## The Hylleraas second-order functional and the 2n+1 rule

### Premises

Consider a Hamiltonian $H(\lambda)=H_0+\lambda V$ with a real parameter $\lambda$, under three premises.

1. $H_0$ is self-adjoint and bounded below. $V$ is symmetric and relatively bounded, which means that $\|V\varphi\|\le\alpha\|\varphi\|+\beta\|H_0\varphi\|$ with fixed $\alpha$ and $\beta$ for every $\varphi$ in the domain of $H_0$. Both operators are real, and all functions are taken to be real and to lie in this domain.
2. $H_0$ and $V$ leave invariant a subspace of functions of a given symmetry. All functions below belong to that subspace.
3. Within the subspace, the lowest point of the spectrum of $H_0$ is a nondegenerate eigenvalue $E_0$ with normalized eigenfunction $\psi_0$. A gap $\Delta>0$ separates it from the rest of the spectrum.

By the Kato–Rellich theorem of analytic perturbation theory, $H(\lambda)$ then has an eigenvalue and an eigenfunction given by series that converge for sufficiently small $|\lambda|$:

$$
E(\lambda)=\sum_{k\ge0}\lambda^kE_k,\qquad \Psi(\lambda)=\sum_{k\ge0}\lambda^k\psi_k. \tag{1}
$$

We fix the scale of $\Psi$ by intermediate normalization, $\langle\psi_0|\Psi\rangle=1$, so that $\langle\psi_0|\psi_k\rangle=0$ for $k\ge1$. We also abbreviate

$$
L=H_0-E_0,\qquad W=V-E_1 .
$$

The operator $L$ annihilates $\psi_0$. Premise 3 and the spectral theorem give

$$
\langle\varphi|L|\varphi\rangle\ge\Delta\,\|\varphi\|^2\qquad\text{if }\langle\psi_0|\varphi\rangle=0. \tag{2}
$$

### The perturbation equations through third order

Insert the series (1) in $(H-E)\Psi=0$ and collect the coefficient of $\lambda^k$:

$$
L\psi_k+V\psi_{k-1}-\sum_{j=1}^{k}E_j\,\psi_{k-j}=0,\qquad k\ge1. \tag{3}
$$

In the scalar product with $\psi_0$ the first term drops out because $L\psi_0=0$, and intermediate normalization reduces the sum to its term $j=k$. Hence

$$
E_k=\langle\psi_0|V|\psi_{k-1}\rangle . \tag{4}
$$

In particular $E_1=\langle\psi_0|V|\psi_0\rangle$, so that $\langle\psi_0|W|\psi_0\rangle=0$. For $k\ge2$ the operator $V$ in (4) may be replaced by $W$, since $\psi_{k-1}$ is orthogonal to $\psi_0$. The first two of the equations (3) read

$$
L\psi_1=-W\psi_0,\qquad L\psi_2=-W\psi_1+E_2\psi_0 . \tag{5}
$$

The first of these turns (4) for $k=2$ into

$$
E_2=\langle\psi_0|W|\psi_1\rangle=-\langle\psi_1|L|\psi_1\rangle , \tag{6}
$$

and (2) shows that $E_2\le0$.

For $k=3$, equation (4) contains $\psi_2$, which can be eliminated. Use the first of equations (5) to replace $W\psi_0$, let $L$ act to the right, and then use the second:

$$
E_3=\langle\psi_0|W|\psi_2\rangle=-\langle\psi_1|L|\psi_2\rangle
=\langle\psi_1|W|\psi_1\rangle-E_2\langle\psi_1|\psi_0\rangle .
$$

The last overlap is zero, and therefore

$$
E_3=\langle\psi_1|V-E_1|\psi_1\rangle\qquad\text{with }\langle\psi_0|\psi_1\rangle=0. \tag{7}
$$

The orthogonality condition is part of this result. The function $\psi_1+a\psi_0$ solves the first-order equation for any constant $a$, but by (6) its diagonal matrix element of $W$ is $E_3+2aE_2$. A component along $\psi_0$ must thus be projected out before (7) is applied.

### The 2n+1 rule

Equation (7) is the first case of a general statement: the corrections $\psi_1,\dots,\psi_n$ determine the energy through order $2n+1$. To prove it, take the truncated function

$$
\Phi_n=\sum_{k=0}^{n}\lambda^k\psi_k,\qquad n\ge1 .
$$

Its difference from $\Psi$ has a norm of order $\lambda^{n+1}$. The norm of $(H-E)\Phi_n$ is also of order $\lambda^{n+1}$, because the coefficients of $\lambda,\dots,\lambda^n$ in this function are the left sides of (3) and its constant term is $L\psi_0=0$. Since $H-E$ is symmetric and annihilates $\Psi$, we may subtract $\Psi$ from the bra in $\langle\Phi_n|H-E|\Phi_n\rangle$ without changing the value. The Cauchy–Schwarz inequality then gives

$$
\langle\Phi_n|H-E|\Phi_n\rangle=\langle\Phi_n-\Psi|H-E|\Phi_n\rangle=O(\lambda^{2n+2}). \tag{8}
$$

Dividing by $\langle\Phi_n|\Phi_n\rangle=1+O(\lambda^2)$, we obtain

$$
\frac{\langle\Phi_n|H|\Phi_n\rangle}{\langle\Phi_n|\Phi_n\rangle}=E(\lambda)+O(\lambda^{2n+2}). \tag{9}
$$

The left side is built from $\psi_0,\dots,\psi_n$, and its Taylor coefficients agree with $E_0,\dots,E_{2n+1}$. This is the **2n+1 rule**.

Explicit formulas follow when the left side of (8) is written out:

$$
\sum_{i,j=0}^{n}\lambda^{i+j}\Big[\langle\psi_i|L|\psi_j\rangle+\lambda\langle\psi_i|V|\psi_j\rangle-\langle\psi_i|\psi_j\rangle\sum_{k\ge1}\lambda^kE_k\Big]=O(\lambda^{2n+2}).
$$

The coefficient of $\lambda^{2n+1}$ must vanish. It contains no matrix element of $L$, because $i+j\le2n$, and one of $V$, that with $i=j=n$. Among the overlap terms, $i=j=0$ supplies $-E_{2n+1}$, and those with one zero index and one nonzero index vanish. Thus

$$
E_{2n+1}=\langle\psi_n|V|\psi_n\rangle-\sum_{i,j=1}^{n}E_{2n+1-i-j}\langle\psi_i|\psi_j\rangle . \tag{10}
$$

The coefficient of $\lambda^{2n}$ contains $L$ with $i=j=n$, and $V$ with $(i,j)=(n,n-1)$ and $(n-1,n)$. The two elements of $V$ are equal, so

$$
E_{2n}=\langle\psi_n|L|\psi_n\rangle+2\langle\psi_n|V|\psi_{n-1}\rangle-\sum_{\substack{i,j=1\\ i+j<2n}}^{n}E_{2n-i-j}\langle\psi_i|\psi_j\rangle . \tag{11}
$$

For $n=1$, equation (10) is (7), while (11) becomes

$$
E_2=\langle\psi_1|L|\psi_1\rangle+2\langle\psi_1|W|\psi_0\rangle . \tag{12}
$$

### The minimum principle for the second-order energy

Replace $\psi_1$ in (12) by an arbitrary trial function $f$. This defines the **Hylleraas functional**

$$
J[f]=\langle f|H_0-E_0|f\rangle+2\langle f|V-E_1|\psi_0\rangle . \tag{13}
$$

Its evaluation requires $\psi_0$, $E_0$ and $E_1$. Adding a multiple of $\psi_0$ to $f$ leaves $J$ unchanged, because $L\psi_0=0$ and $\langle\psi_0|W|\psi_0\rangle=0$.

Write $f=\psi_1+\delta f$ and expand. Since $L$ is symmetric,

$$
J[f]=J[\psi_1]+2\langle\delta f|L\psi_1+W\psi_0\rangle+\langle\delta f|L|\delta f\rangle .
$$

The first term is $E_2$ by (12), and the second vanishes by (5). What remains is an identity that holds for $\delta f$ of any size:

$$
J[f]-E_2=\langle\delta f|H_0-E_0|\delta f\rangle . \tag{14}
$$

Now split $\delta f=a\psi_0+\delta f_\perp$, with $\delta f_\perp$ orthogonal to $\psi_0$. The part along $\psi_0$ contributes nothing to (14), and (2) applies to the rest:

$$
J[f]-E_2\ge\Delta\,\|\delta f_\perp\|^2\ge0 . \tag{15}
$$

Hence $J[f]\ge E_2$, and equality requires $f=\psi_1+a\psi_0$. Minimizing $J$ is equivalent to solving the first-order equation. By (14) the error of $J$ is quadratic in the error of the trial function, and by (15) any sequence of trial functions orthogonal to $\psi_0$ for which $J$ tends to $E_2$ converges in norm to $\psi_1$.

The inequality rests on $E_0$ being the lowest level of its symmetry. For a higher isolated, nondegenerate level the derivation of (14) is unchanged, so $J$ is still stationary at $\psi_1$. A normalized eigenfunction $\varphi$ of $H_0$ with the same symmetry and an eigenvalue $\varepsilon<E_0$, however, gives $J[\psi_1+a\varphi]=E_2+a^2(\varepsilon-E_0)$, which has no lower bound. Lower levels of a different symmetry do not enter, since by premise 2 the trial function has no component along them.

For a linear trial function $f=\sum_i c_if_i$, with linearly independent $f_i$ orthogonal to $\psi_0$, the functional is a quadratic form in the coefficients:

$$
J=\mathbf c^{\mathsf T}A\,\mathbf c+2\,\mathbf b^{\mathsf T}\mathbf c,\qquad
A_{ij}=\langle f_i|L|f_j\rangle,\qquad b_i=\langle f_i|W|\psi_0\rangle .
$$

The matrix $A$ is positive definite by (2). The stationary point is therefore the unique minimum:

$$
A\,\mathbf c=-\mathbf b,\qquad J_{\min}=\mathbf b^{\mathsf T}\mathbf c=-\mathbf b^{\mathsf T}A^{-1}\mathbf b . \tag{16}
$$

Enlarging the set of functions cannot raise $J_{\min}$, because the former minimizer remains among the trial functions.

### Third order and the total energy from a trial function

Let $f$ be orthogonal to $\psi_0$, so that $\delta f$ is as well, and define

$$
K[f]=\langle f|W|f\rangle,\qquad N[f]=\langle f|f\rangle .
$$

By (7), $K[\psi_1]=E_3$. For other $f$, expansion about $\psi_1$ and the second of equations (5) give

$$
K[f]-E_3=2\langle\delta f|W|\psi_1\rangle+\langle\delta f|W|\delta f\rangle
=-2\langle\delta f|L|\psi_2\rangle+\langle\delta f|W|\delta f\rangle . \tag{17}
$$

Unless $\psi_2=0$, this error has a term linear in $\delta f$, which changes sign with $\delta f$. Thus $K$ is not stationary at $\psi_1$ and bounds $E_3$ from neither side.

The three quantities $J$, $K$ and $N$ together do bound the total energy. Take $\Phi=\psi_0+\lambda f$, whose squared norm is $1+\lambda^2N$, and write $H=E_0+\lambda E_1+L+\lambda W$. Then

$$
\langle\Phi|L+\lambda W|\Phi\rangle=\lambda^2\langle f|L|f\rangle+2\lambda^2\langle f|W|\psi_0\rangle+\lambda^3\langle f|W|f\rangle=\lambda^2J+\lambda^3K .
$$

Wherever $H(\lambda)$ is self-adjoint and bounded below, the Rayleigh–Ritz principle gives for its lowest energy in the subspace

$$
E_{\text{lowest}}(\lambda)\le E_0+\lambda E_1+\frac{\lambda^2J[f]+\lambda^3K[f]}{1+\lambda^2N[f]} . \tag{18}
$$

This inequality makes no use of the convergence of the series (1).

### Two-electron atoms

Take two nonrelativistic electrons in the field of a fixed point nucleus of charge $Z$, in Hartree atomic units. Measuring lengths in units of $1/Z$ bohr multiplies the kinetic energy and the nuclear attraction by $Z^2$ and the electron repulsion by $Z$, when each is written in the scaled coordinates with unit charges. The Hamiltonian becomes $Z^2(H_0+\lambda V)$ with

$$
H_0=-\tfrac12(\nabla_1^2+\nabla_2^2)-\frac1{r_1}-\frac1{r_2},\qquad V=\frac1{r_{12}},\qquad\lambda=\frac1Z .
$$

By Kato's theorem, Coulomb potentials are relatively bounded with respect to the kinetic energy, with arbitrarily small $\beta$. Premise 1 therefore holds, and $H(\lambda)$ is self-adjoint and bounded below for every $\lambda$.

For premise 2 we choose the $^1S$ functions, whose spatial parts are invariant under rotations and symmetric in the two electrons. They depend on the Hylleraas coordinates

$$
s=r_1+r_2,\qquad t=r_1-r_2,\qquad u=r_{12},\qquad |t|\le u\le s,
$$

and are even in $t$. The lowest state of $H_0$ is the product of two hydrogenic $1s$ orbitals, $\psi_0=e^{-s}/\pi$, with $E_0=-1$. The next level is $1s2s$ at $-\tfrac12-\tfrac18$, so premise 3 holds with $\Delta=\tfrac38$. For sufficiently large $Z$, the lowest $^1S$ energy in hartree is

$$
\mathcal E(Z)=Z^2E(1/Z)=-Z^2+E_1Z+E_2+\frac{E_3}{Z}+\cdots ,
$$

with coefficients that do not depend on $Z$.

**Integrals.** The direction of $\mathbf r_1$ and the azimuth of $\mathbf r_2$ about it contribute a factor $8\pi^2$ to the volume element. For the angle $\theta$ between the two vectors, the cosine rule gives $\sin\theta\,d\theta=u\,du/(r_1r_2)$. With $r_1r_2=(s^2-t^2)/4$ and $dr_1\,dr_2=\tfrac12\,ds\,dt$, the volume element is

$$
d\tau=8\pi^2r_1r_2u\,dr_1\,dr_2\,du=\pi^2u\,(s^2-t^2)\,ds\,dt\,du .
$$

The average over $\psi_0^2$ of a function $g$ that is even in $t$ is consequently

$$
\langle g\rangle=2\int_0^\infty ds\int_0^s du\int_0^u dt\;e^{-2s}\,u\,(s^2-t^2)\,g . \tag{19}
$$

For nonnegative integers $l,m,p$ with sum $d$, define

$$
I(l,m,p)=2\int_0^\infty ds\int_0^s du\int_0^u dt\;e^{-2s}s^lt^mu^p=\frac{(d+2)!}{2^{d+2}\,(m+1)(m+p+2)} . \tag{20}
$$

Here the $t$ integration gives the factor $1/(m+1)$, the $u$ integration gives $1/(m+p+2)$, and the remaining integral of $s^{d+2}e^{-2s}$ is $(d+2)!/2^{d+3}$. For even $m$ and $p\ge-1$, equation (19) then yields

$$
\langle s^lt^mu^p\rangle=I(l+2,m,p+1)-I(l,m+2,p+1). \tag{21}
$$

The lowest averages are the following.

| $g$ | $1$ | $s$ | $u$ | $t^2$ |
|---|---|---|---|---|
| $\langle g\rangle$ | $1$ | $3$ | $35/16$ | $3/2$ |
| $\langle g/u\rangle$ | $5/8$ | $25/16$ | $1$ | $9/16$ |

The first column confirms the normalization of $\psi_0$ and gives $E_1=\tfrac58$.

**Matrix elements.** We take $f_i=(g_i-\langle g_i\rangle)\,\psi_0$, where each $g_i$ is a nonconstant monomial in $s$, $u$ and $t^2$. Subtracting the average makes $f_i$ orthogonal to $\psi_0$. Since $\langle W\rangle=0$,

$$
b_i=\langle g_i/u\rangle-E_1\langle g_i\rangle . \tag{22}
$$

To find $A_{ij}$, let $\nabla=(\nabla_1,\nabla_2)$ be the six-dimensional gradient. For a polynomial $F$ in $s$, $u$ and $t^2$, the product rule and $L\psi_0=0$ give

$$
L(F\psi_0)=-\tfrac12\psi_0\nabla^2F-\nabla\psi_0\cdot\nabla F=-\frac{1}{2\psi_0}\,\nabla\cdot(\psi_0^2\,\nabla F).
$$

Set $F\psi_0=f_j$, multiply by $f_i$ and integrate by parts. The surface term at infinity vanishes because $\psi_0$ decays exponentially. Those on small surfaces around $r_1=0$, $r_2=0$ and $u=0$ vanish because $\nabla F$ stays bounded there while the areas shrink to zero. The result is

$$
A_{ij}=\tfrac12\langle\nabla g_i\cdot\nabla g_j\rangle . \tag{23}
$$

The gradients of the coordinates are $\nabla s=(\hat{\mathbf r}_1,\hat{\mathbf r}_2)$, $\nabla t=(\hat{\mathbf r}_1,-\hat{\mathbf r}_2)$ and $\nabla u=(\hat{\mathbf n},-\hat{\mathbf n})$, where $\hat{\mathbf n}=(\mathbf r_1-\mathbf r_2)/u$. Each has squared length 2, and $\nabla s\cdot\nabla t=0$. Because $r_1^2-r_2^2=st$, the cosine rule gives $\hat{\mathbf r}_1\cdot\hat{\mathbf n}=(u^2+st)/(2r_1u)$ and $-\hat{\mathbf r}_2\cdot\hat{\mathbf n}=(u^2-st)/(2r_2u)$. Half their sum and half their difference are

$$
\tfrac12\nabla s\cdot\nabla u=\frac{s\,(u^2-t^2)}{u\,(s^2-t^2)},\qquad
\tfrac12\nabla t\cdot\nabla u=\frac{t\,(s^2-u^2)}{u\,(s^2-t^2)} . \tag{24}
$$

The denominators cancel against the weight in (19). By the chain rule, every $A_{ij}$ is thus a finite sum of the integrals (20).

The remaining quantities are $N=\mathbf c^{\mathsf T}S\,\mathbf c$ and $K=\mathbf c^{\mathsf T}M\,\mathbf c$. Multiplying out the factors $g_i-\langle g_i\rangle$ gives

$$
\begin{aligned}
S_{ij}&=\langle g_ig_j\rangle-\langle g_i\rangle\langle g_j\rangle,\\
M_{ij}&=\langle g_ig_j/u\rangle-E_1\langle g_ig_j\rangle-\langle g_i\rangle b_j-\langle g_j\rangle b_i .
\end{aligned} \tag{25}
$$

### The trial function with s, u and t²

Choose $g_1=s$, $g_2=u$ and $g_3=t^2$. Equation (23) gives $A_{11}=A_{22}=1$, $A_{33}=4\langle t^2\rangle=6$ and $A_{13}=0$. With (24), the other two elements are

$$
A_{12}=I(1,0,2)-I(1,2,0)=\tfrac{15}{16}-\tfrac5{16}=\tfrac58,
$$

$$
A_{23}=2\,[I(2,2,0)-I(0,2,2)]=2\left(\tfrac{15}{16}-\tfrac58\right)=\tfrac58 .
$$

The vector $\mathbf b$ follows from (22) and the table of averages, and the linear system (16) reads

$$
\begin{pmatrix}1&\tfrac58&0\\[2pt] \tfrac58&1&\tfrac58\\[2pt] 0&\tfrac58&6\end{pmatrix}
\begin{pmatrix}c_1\\[2pt] c_2\\[2pt] c_3\end{pmatrix}
=\begin{pmatrix}\tfrac5{16}\\[2pt] \tfrac{47}{128}\\[2pt] \tfrac38\end{pmatrix}. \tag{26}
$$

With the single function $g_1=s$, the functional is $J=c_1^2-\tfrac58c_1$. Its minimum lies at $c_1=\tfrac5{16}$, so

$$
E_2\le-\tfrac{25}{256}.
$$

This trial function describes a pure change of scale. The normalized function $\zeta^3e^{-\zeta s}/\pi$ has kinetic energy $\zeta^2$, nuclear attraction $-2\zeta$ and repulsion $\tfrac58\lambda\zeta$. Their sum is least at $\zeta=1-\tfrac5{16}\lambda$, where it equals $-1+\tfrac58\lambda-\tfrac{25}{256}\lambda^2$. The term of first order in $\lambda$ in the function itself is $\tfrac5{16}\lambda\,(s-3)\psi_0$, which is $\lambda$ times the minimizer just found.

With all three functions, the first and third rows of (26) give

$$
c_1=\tfrac5{16}-\tfrac58c_2,\qquad c_3=\tfrac1{16}-\tfrac5{48}c_2 .
$$

Substitution in the second row leaves $\left(1-\tfrac{25}{64}-\tfrac{25}{384}\right)c_2=\tfrac{17}{128}$. Hence

$$
c_1=0.159988,\qquad c_2=0.244019,\qquad c_3=0.037081,
$$

and the minimum principle yields

$$
E_2\le J_{\min}=-\tfrac5{16}c_1-\tfrac{47}{128}c_2-\tfrac38c_3=-0.153503. \tag{27}
$$

Equations (21) and (25) give the matrices

$$
S=\frac1{2^{8}}\begin{pmatrix}384&280&384\\ 280&311&392\\ 384&392&1728\end{pmatrix},\qquad
M=\frac1{2^{10}}\begin{pmatrix}0&0&-192\\ 0&45&-140\\ -192&-140&-2112\end{pmatrix},
$$

from which $N=0.25092$ and $K=-0.00492$. None of these quantities depends on $Z$.

### Numerical illustration: C⁴⁺

For C⁴⁺ the nuclear charge is $Z=6$, and the energy through first order is $-Z^2+\tfrac58Z=-32.25$ hartree. Each trial function supplies two further energies,

$$
\mathcal E_J=-Z^2+\tfrac58Z+J_{\min},\qquad
\mathcal E_{\text{up}}=-Z^2+\tfrac58Z+\frac{J_{\min}+K/Z}{1+N/Z^2}.
$$

By (15), $\mathcal E_J$ is an upper bound to the series for $\mathcal E(Z)$ truncated after $E_2$. By (18), $\mathcal E_{\text{up}}$ is an upper bound to $\mathcal E(Z)$ itself.

The table lists these energies, in hartree, for nested sets of monomials. The first three rows use the leading blocks of the matrices above. The last row is obtained from the same equations (16) and (20)–(25) after the other three monomials of second degree are added.

| Monomials | $J_{\min}$ | $K$ | $N$ | $\mathcal E_J$ | $\mathcal E_{\text{up}}$ |
|---|---|---|---|---|---|
| $s$ | $-0.097656$ | $0$ | $0.1465$ | $-32.3477$ | $-32.3473$ |
| $s,\ u$ | $-0.146134$ | $0.00350$ | $0.2085$ | $-32.3961$ | $-32.3947$ |
| $s,\ u,\ t^2$ | $-0.153503$ | $-0.00492$ | $0.2509$ | $-32.4035$ | $-32.4033$ |
| $s,\ u,\ t^2,\ s^2,\ su,\ u^2$ | $-0.156602$ | $0.00506$ | $0.2460$ | $-32.4066$ | $-32.4047$ |

The value of $J_{\min}$ falls at each enlargement of the set. Since $E_2$ cannot exceed the last entry, the three-term value (27) lies above $E_2$ by at least $0.0031$. The third-order estimate $K$, which by (17) obeys no minimum principle, changes sign from the second row to the third and again from the third to the fourth. In the last step it moves by $0.0100$, more than $J_{\min}$ does, so the three-term value of $K$ does not establish even the sign of $E_3$.

The three-term and six-term bounds cross near $\lambda=0.32$ in the figure, which shows $\mathcal E_{\text{up}}$, less the energy through first order, against $\lambda=1/Z$ for the four sets of the table. Each curve starts from its $J_{\min}$ at $\lambda=0$, and for C⁴⁺, at $\lambda=0.167$, every enlargement of the set still lowers the bound. Beyond the crossing the three-term function gives the better bound, which is possible because the coefficients minimize $J$ and not the quotient in (18).

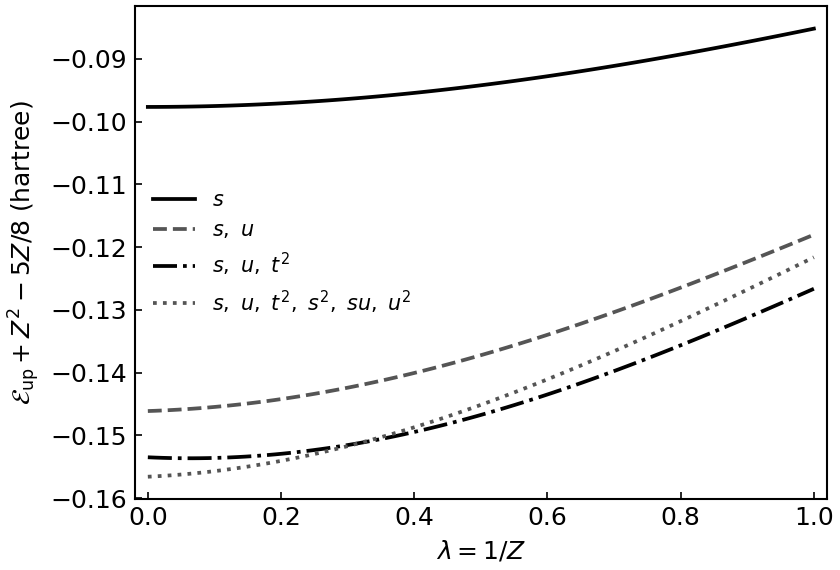

The bound (18) holds whatever the error of $K$. For the nonrelativistic C⁴⁺ ion with a fixed nucleus, the trial function with $s$, $u$ and $t^2$ gives

$$
\mathcal E\le -32.4033\ \text{hartree},
$$

which is 1.52 eV below the bound from the pure scaling term. Removing one electron leaves a hydrogenic ion with ground-state energy $-Z^2/2$. The ionization energy $-Z^2/2-\mathcal E$ of this model of C⁴⁺ is therefore at least 14.4033 hartree, or 391.9 eV.